\section*{Carrier density and threshold flux in ultraviolet screening}

\subsection*{1. Premises and conventions}

A uniform semiconductor layer fills the half-space $x\ge 0$, with its illuminated surface at $x=0$. The half-space represents a thick epilayer. Light enters along $+x$ and is uniform over the surface, so every quantity depends on $x$ alone. The premises are:

\begin{itemize}
\item Illumination is steady, and the carrier density has reached its steady state.
\item Excess electrons and holes have equal densities $n(x)$, and no net electric current flows. They diffuse together with a constant ambipolar diffusion coefficient $D>0$.
\item Bulk recombination removes $n/\tau$ pairs per unit volume and time, with constant $\tau>0$.
\item Surface recombination removes $S\,n(0)$ pairs per unit area and time, with constant $S\ge 0$.
\item $N$ is the absorbed photon flux: the number of photons per unit area and time that pass the surface and are absorbed in the layer. The absorption coefficient $\alpha>0$ is constant, and each absorbed photon creates one pair.
\item A basal-plane dislocation segment at depth $d$ starts to expand into a stacking fault when $n(d)\ge n_{\mathrm{th}}$. The threshold $n_{\mathrm{th}}$ is an excess density, the same at all depths. The segment adds no recombination to the balance.
\end{itemize}

\subsection*{2. Balance equation and boundary conditions}

By the Beer--Lambert law the photon flux at depth $x$ is $N e^{-\alpha x}$. Its loss per unit length is the generation rate
\begin{equation}
g(x)=-\frac{d}{dx}\left(Ne^{-\alpha x}\right)=\alpha N e^{-\alpha x}.
\end{equation}
The pair flux along $+x$ is $J=-D\,n'(x)$. In the steady state its divergence equals generation minus recombination, $J'=g-n/\tau$. Hence
\begin{equation}
D\,n''-\frac{n}{\tau}+\alpha N e^{-\alpha x}=0 .
\label{eq:ode}
\end{equation}
The flux towards the surface is $-J(0)=D\,n'(0)$, and it supplies the surface recombination. Deep in the layer generation vanishes and the density stays bounded, so the excess decays:
\begin{equation}
D\,n'(0)=S\,n(0),\qquad n(x)\to 0\quad (x\to\infty).
\label{eq:bc}
\end{equation}

\subsection*{3. Solution}

Define the diffusion length $L=\sqrt{D\tau}$ and take $\alpha L\ne 1$ first. Insert the trial function $A e^{-\alpha x}$ into \eqref{eq:ode} and divide by $e^{-\alpha x}$:
\begin{equation}
D\alpha^2A-\frac{A}{\tau}+\alpha N=0
\quad\Longrightarrow\quad
A=\frac{\alpha N\tau}{1-\alpha^2L^2}.
\end{equation}
The homogeneous equation $n''=n/L^2$ has the solutions $e^{x/L}$ and $e^{-x/L}$. The condition at infinity removes the growing one, which leaves
\begin{equation}
n(x)=A e^{-\alpha x}+B e^{-x/L}.
\end{equation}
The surface condition in \eqref{eq:bc} fixes $B$:
\begin{equation}
-D\left(\alpha A+\frac{B}{L}\right)=S(A+B)
\quad\Longrightarrow\quad
B=-A\,\frac{S+\alpha D}{S+D/L}.
\end{equation}
The carrier density is therefore
\begin{equation}
\boxed{\;
n(x)=\frac{\alpha N\tau}{1-\alpha^2L^2}
\left\{e^{-\alpha x}-\frac{S+\alpha D}{S+D/L}\,e^{-x/L}\right\}\;}
\label{eq:n}
\end{equation}

\subsection*{4. Dimensionless form, sign and the case $\alpha L=1$}

Set
\begin{equation}
\xi=\frac{x}{L},\qquad a=\alpha L,\qquad s=\frac{SL}{D}=\frac{S\tau}{L},
\end{equation}
where the last equality uses $L^2=D\tau$. Then \eqref{eq:n} reads
\begin{equation}
n=\frac{N\tau}{L}\,F(\xi),\qquad
F(\xi)=\frac{a}{1-a^2}\left\{e^{-a\xi}-\frac{s+a}{s+1}e^{-\xi}\right\}.
\label{eq:F}
\end{equation}
Write $\dfrac{s+a}{s+1}=1-\dfrac{1-a}{1+s}$ and cancel the factor $1-a$ in the second term:
\begin{equation}
F(\xi)=\frac{a}{1+a}\left\{\frac{e^{-a\xi}-e^{-\xi}}{1-a}+\frac{e^{-\xi}}{1+s}\right\}.
\label{eq:split}
\end{equation}
Three consequences follow.

\emph{Sign.} For $\xi>0$ the difference $e^{-a\xi}-e^{-\xi}$ has the sign of $1-a$, so the first term is positive. The second is positive too. Hence $n(x)>0$ at every depth, although the prefactor in \eqref{eq:n} is negative for $\alpha L>1$.

\emph{Equal lengths.} As $a\to1$ the quotient in \eqref{eq:split} tends to $\xi e^{-\xi}$, and
\begin{equation}
F(\xi)\to\frac{e^{-\xi}}{2}\left(\xi+\frac{1}{1+s}\right).
\label{eq:lim}
\end{equation}
The singularity of \eqref{eq:n} at $\alpha L=1$ is thus removable, and \eqref{eq:lim} gives the density there.

\emph{Surface recombination.} The parameter $s$ enters through the second term alone, so
\begin{equation}
\frac{\partial F}{\partial s}=-\frac{a\,e^{-\xi}}{(1+a)(1+s)^2}<0 .
\end{equation}
At fixed $N$, $D$, $\tau$ and $\alpha$, a larger $S$ lowers the density at every depth.

\subsection*{5. Count of the absorbed photons}

Integrate \eqref{eq:ode} over the layer. The diffusion term gives $-D\,n'(0)=-S\,n(0)$ and the generation term gives $N$, so
\begin{equation}
N=S\,n(0)+\int_0^\infty\frac{n}{\tau}\,dx .
\end{equation}
From \eqref{eq:split}, $F(0)=a/[(1+a)(1+s)]$. The fraction of pairs lost at the surface is
\begin{equation}
f_S=\frac{S\,n(0)}{N}=sF(0)=\frac{a\,s}{(1+a)(1+s)} .
\label{eq:fs}
\end{equation}

\subsection*{6. Threshold flux}

The density is proportional to $N$ with a positive factor. The condition $n(d)=n_{\mathrm{th}}$ therefore has one solution, and the segment expands for all $N\ge N_{\mathrm{th}}$:
\begin{equation}
\boxed{\;
N_{\mathrm{th}}(d)=\frac{n_{\mathrm{th}}\,(1-\alpha^2L^2)}{\alpha\tau}
\left\{e^{-\alpha d}-\frac{S+\alpha D}{S+D/L}\,e^{-d/L}\right\}^{-1}
=\frac{n_{\mathrm{th}}L}{\tau F(d/L)}\;}
\label{eq:Nth}
\end{equation}
For $\alpha L=1$ the last form holds with $F$ from \eqref{eq:lim}.

Let $R$ be the reflectance of the surface and $\lambda$ the vacuum wavelength. Light of incident intensity $I$ brings $I\lambda/(hc)$ photons per unit area and time, of which the fraction $1-R$ enters and is absorbed in the half-space. The threshold intensity is
\begin{equation}
I_{\mathrm{th}}=\frac{hc}{\lambda}\,\frac{N_{\mathrm{th}}}{1-R}.
\label{eq:I}
\end{equation}

\subsection*{7. Which depths are screened}

Take $S>0$ and $a\ne1$. Setting $F'(\xi)=0$ in \eqref{eq:F} gives
\begin{equation}
e^{(a-1)\xi}=\frac{a(1+s)}{a+s}
\quad\Longrightarrow\quad
\xi_m=\frac{1}{a-1}\ln\frac{a(1+s)}{a+s}.
\label{eq:xm}
\end{equation}
The left side of the first relation is strictly monotonic in $\xi$, so there is one stationary point. Because
\begin{equation}
\frac{a(1+s)}{a+s}-1=\frac{s(a-1)}{a+s},
\end{equation}
the logarithm has the sign of $a-1$, and $\xi_m>0$. By \eqref{eq:bc}, $F'(0)=sF(0)>0$. The density thus rises from the surface to $x_m=L\xi_m$ and falls beyond it. Threshold flux is lowest for a segment at $x_m$.

Now let the flux equal $N_{\mathrm{th}}(d)$ for some $d>x_m$. If $F(d/L)>F(0)$, there is one shallower depth $d'<x_m$ with $F(d'/L)=F(d/L)$. The criterion $n\ge n_{\mathrm{th}}$ then holds for $d'\le x\le d$ and fails outside this interval. If $F(d/L)\le F(0)$, it holds from the surface down to $d$.

\subsection*{8. Illustration: 4H-SiC under ultraviolet light}

\emph{Photon energy.} Light of wavelength 325 nm has the photon energy $hc/\lambda=$ 3.81 eV. The band gap of 4H-SiC is 3.26 eV (compiled value, Deguchi 2016). The photon energy lies between one and two band gaps, so it suffices for one pair at the gap energy but not for two. That each absorbed photon does create one pair remains a premise.

\emph{Data.} The segment lies at $d=$ 30 $\mu$m. The following parameters are assumed for a model epilayer:
\begin{itemize}
\item absorption coefficient $\alpha=$ 1000 cm$^{-1}$;
\item diffusion coefficient $D=$ 4 cm$^2$/s;
\item lifetime $\tau=$ 10⁻⁶ s;
\item surface recombination velocity $S=$ 10⁴ cm/s;
\item threshold density $n_{\mathrm{th}}=$ 10¹⁶ cm$^{-3}$;
\item reflectance $R=$ 0.2.
\end{itemize}

\emph{Dimensionless quantities.} The diffusion length is $L=$ 20 $\mu$m. This gives $a=$ 2, $s=$ 5 and $d/L=$ 1.50. Equation \eqref{eq:F} then yields $F(d/L)=$ 0.140.

\emph{Threshold.} From \eqref{eq:Nth} and \eqref{eq:I},
\begin{itemize}
\item $N_{\mathrm{th}}=$ 1.42 × 10²⁰ cm$^{-2}$\,s$^{-1}$ absorbed;
\item $I_{\mathrm{th}}=$ 109 W/cm$^2$ incident.
\end{itemize}
By \eqref{eq:fs}, the fraction 0.556 of the pairs recombines at the surface.

\emph{Screened interval.} Equation \eqref{eq:xm} places the density maximum at $x_m=$ 10.8 $\mu$m, where the threshold flux is 8.82 × 10¹⁹ cm$^{-2}$\,s$^{-1}$. Here $d>x_m$ and $F(d/L)>F(0)$, so a shallower depth with the same density exists, $d'=$ 1.16 $\mu$m. At the flux $N_{\mathrm{th}}(d)$ the model therefore meets the expansion criterion from $d'$ down to $d$, while a segment closer to the surface than $d'$ needs a higher flux. These fluxes, intensities and depths are results of the model with its assumed parameters.

The depth of the segment is varied in the plot of the threshold flux, while $\alpha$, $D$, $\tau$, $S$ and $n_{\mathrm{th}}$ keep the values listed above. The curve falls from the surface to its minimum at $x_m$ and rises beyond it. Between $d'=$ 1.16 $\mu$m and $d=$ 30 $\mu$m it lies below the horizontal line, which marks the flux $N_{\mathrm{th}}(d)$, so this flux screens the interval but misses segments nearer the surface.

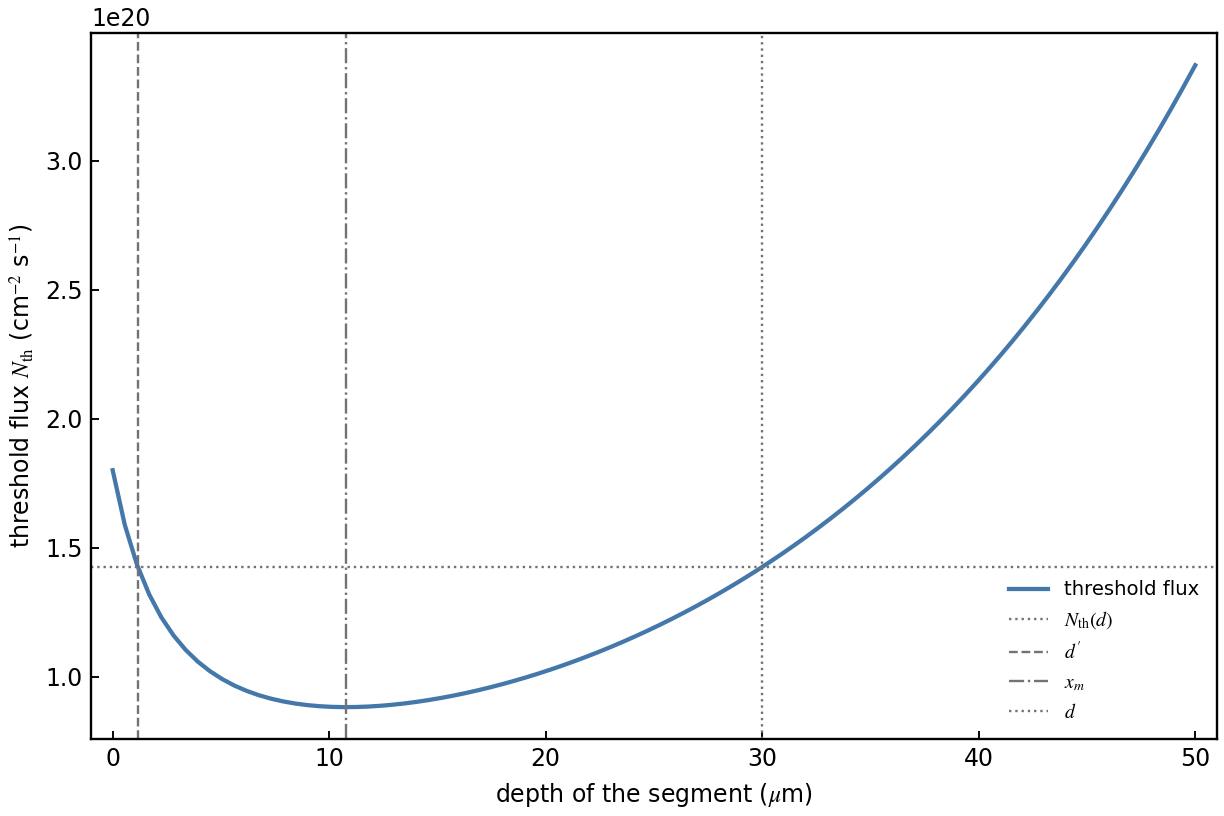

